Dear colleague,

The magic-width formula assumes that TM light turns into TE light on two sharp lines, the walls of the rib. Your walls have a slope, so the formula must say which width it means: top, foot or something between. The answer is the half-height width, plus a correction quadratic in the horizontal run of the wall. I derive both below and put in numbers for the second magic width at 1550 nm.

\textbf{The result with sharp walls.} Let $x$ run across the rib, $y$ upwards and $z$ along the guide, with fields varying as $e^{i(\beta z-\omega t)}$ and $\beta=2\pi N_{\rm TM}/\lambda$. The film is nonmagnetic, and its step height $d$ is treated to lowest order. I start from a uniform slab of the core thickness and describe the etched surface by a height profile $p(x)$, equal to 1 on the rib and 0 far outside. The removed layer then acts as a sheet of polarization at the top surface, with horizontal part
\begin{equation}
\mathbf P_\parallel=-d\,(\epsilon_{\rm core}-\epsilon_{\rm clad})\,[1-p(x)]\,\mathbf E_\parallel .
\end{equation}
A TM slab field has $H_y=0$. Its horizontal electric field is therefore free of curl in the plane, and at the surface $\mathbf E_\parallel=\nabla_\parallel[g(x)e^{i\beta z}]$. For the fundamental TM mode $g$ is even. The TE field is carried by $H_y$, which Maxwell's equations drive through
\begin{equation}
\left[\nabla^2+\left(\frac{2\pi}{\lambda}\right)^2\epsilon_r(y)\right]H_y=i\omega\,(\nabla\times\mathbf P)_y .
\end{equation}
In the curl of a profile times a gradient, the second derivatives of $g\,e^{i\beta z}$ cancel. What remains is proportional to $p'(x)g(x)$: conversion takes place where the surface height changes. Projection on the TE slab mode gives, for its lateral amplitude $\psi(x)$,
\begin{equation}
\psi''+k^2\psi=C\,p'(x)\,g(x),\qquad
k=\frac{2\pi}{\lambda}\sqrt{N_{\rm TE,core}^2-N_{\rm TM}^2},
\end{equation}
with a constant $C$. The difference between the TE indices of core and side is of higher order in $d$ here. The side index must still exceed $N_{\rm TM}$, so that the TE wave can travel outwards.

The outgoing solution follows from the Green function $e^{ik|x-x'|}/(2ik)$. For a mirror-symmetric rib $p'$ is odd and $g$ is even, so to the right of the rib
\begin{equation}
\psi(x)=\frac{C}{k}\,e^{ikx}A,\qquad
A=\int_0^\infty \rho(x)\,g(x)\sin(kx)\,dx,\qquad \rho=-p' .
\label{eq:A}
\end{equation}
The wave on the left has the same magnitude. For weak conversion $g$ keeps its form, and the leakage varies as $A^2$.

This is where the assumption enters. A vertical wall at $x=W/2$ has $\rho=\delta(x-W/2)$, hence $A=g(W/2)\sin(kW/2)$. At fixed $g(W/2)$ the leakage is proportional to
\begin{equation}
\sin^2\!\left(\frac{\pi W}{\lambda}\sqrt{N_{\rm TE,core}^2-N_{\rm TM}^2}\right),
\label{eq:law}
\end{equation}
and it vanishes at
\begin{equation}
W_m=\frac{m\lambda}{\sqrt{N_{\rm TE,core}^2-N_{\rm TM}^2}},\qquad m=1,2,\ldots
\label{eq:magic}
\end{equation}
Here $N_{\rm TM}$ is the index of the rib mode at the width in question.

\textbf{Dropping the sharp wall.} Now let $\rho$ have a finite spread. It integrates to 1 across the right wall, so it acts as a weight for the wall's position. Define $W/2$ as its mean position and $\sigma^2$ as its variance. Integration by parts gives
\begin{equation}
W=2\int_0^\infty x\,\rho(x)\,dx=\int_{-\infty}^{\infty}p(x)\,dx ,
\label{eq:area}
\end{equation}
which you can read from a measured height trace: $W$ is the cross-section of the raised part divided by the step height. For a straight slope it is the width at half height.

Write $x=W/2+u$ and $W=W_m+\Delta W$. Since $kW_m/2=m\pi$, the sine in (\ref{eq:A}) becomes $(-1)^m\sin[k(u+\Delta W/2)]$. For the TM field I use the scalar effective-index equation in $x$. Outside the rib it gives a decay $e^{-\gamma x}$ with
\begin{equation}
\gamma=\frac{2\pi}{\lambda}\sqrt{N_{\rm TM}^2-N_{\rm TM,side}^2}.
\end{equation}
Both $g$ and $g'$ are continuous, so near the wall $g\simeq g_0(1-\gamma u)$, where $g_0=g(W/2)$. The change of logarithmic slope inside the wall is of first order in its run and affects $\Delta W$ at third order. Expanding the sine for a wall narrow compared with $1/k$, I find
\begin{equation}
A\simeq(-1)^m g_0k\int\rho\,(1-\gamma u)\left(u+\frac{\Delta W}{2}\right)du
=(-1)^m g_0k\left(\frac{\Delta W}{2}-\gamma\sigma^2\right).
\label{eq:expand}
\end{equation}
The mean of $u$ is zero by the definition of $W$, so no linear term survives. The leakage vanishes at
\begin{equation}
\Delta W=2\gamma\sigma^2 .
\end{equation}
For a straight slope of horizontal run $w$, $\sigma^2=w^2/12$ and
\begin{equation}
\Delta W=\frac{\gamma w^2}{6}.
\label{eq:shift}
\end{equation}

The sign has a direct reading. The TM field is stronger on the inner part of the slope, so the conversion is centred inside the half-height point. The half-height width must grow to restore the phase between the two walls. Because $A/g_0$ is real and changes sign at the shifted width, two mirror-image slopes move the null without filling it.

The top width is $W-w$, so its magic value is
\begin{equation}
W_{\rm top}=W_m-w+\frac{\gamma w^2}{6}.
\label{eq:top}
\end{equation}
In terms of the top width, the first correction is therefore linear in $w$.

\textbf{The second magic width.} I take a model shallow silicon rib with assumed indices $N_{\rm TE,core}=2.80$, $N_{\rm TE,side}=2.75$, $N_{\rm TM}=1.90$ and $N_{\rm TM,side}=1.85$, and an assumed straight slope with a run of 60 nm. The numbers below belong to this model. I hold $N_{\rm TM}$ fixed when the width changes.

\begin{itemize}
\item Equation (\ref{eq:magic}) with $m=2$ gives $W_2=1507.3$ nm.
\item The TM decay constant is $\gamma=1.76$ per micrometre, so (\ref{eq:shift}) gives $\Delta W=1.05$ nm, less than one fiftieth of the run.
\item The corrected half-height width is 1508.3 nm, and the corresponding top width is 1448.3 nm.
\end{itemize}

As a check on the expansion, I evaluated the wall integral with the full sine and with $g=g_0e^{-\gamma u}$ across the slope. Its zero lies at $\Delta W=1.06$ nm, which agrees with (\ref{eq:shift}) to within one percent.

Compared with the sharp-wall value $W_2$, the magic half-height width rises only slightly as the wall's run grows, whereas the magic top width falls almost linearly. The figure shows both widths from (\ref{eq:shift}) and (\ref{eq:top}) against $w$, with the wavelength held at 1550 nm and the four model indices fixed at the values above.

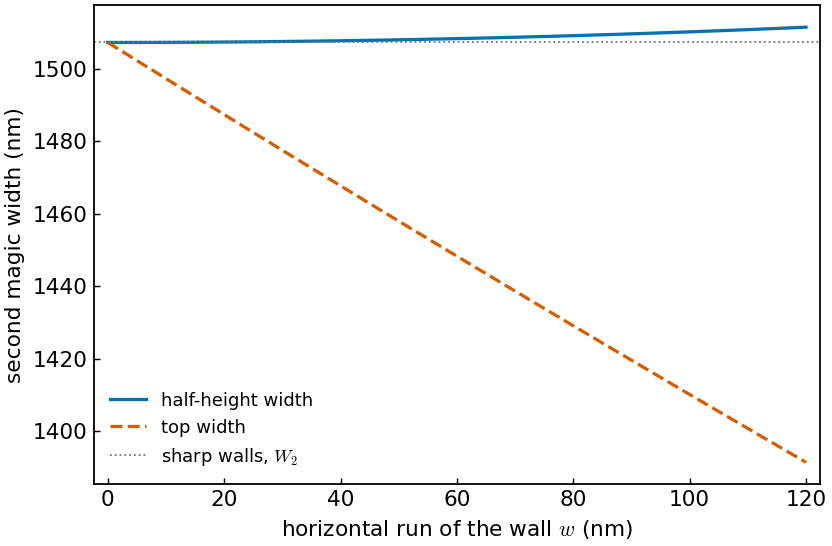

Two possible errors show what this means for your layout. If you set the half-height width to $W_2$ and ignore $\Delta W$, then (\ref{eq:expand}) leaves a leakage of $(k\Delta W/2)^2$ relative to the maximum of (\ref{eq:law}) at the same $g_0$. That is 19.3 parts per million. If you set the top width to $W_2$ instead, the half-height width is too large by $w$. The sharp-wall law, taken at the half-height width, then gives a relative leakage of $\sin^2(kw/2)$, or 6.13 percent.

So for this rib the sharp-wall formula can stand, provided that its $W$ is the half-height width. Please take that width from the height trace through (\ref{eq:area}); for a straight slope, subtract $w$ to get the top width.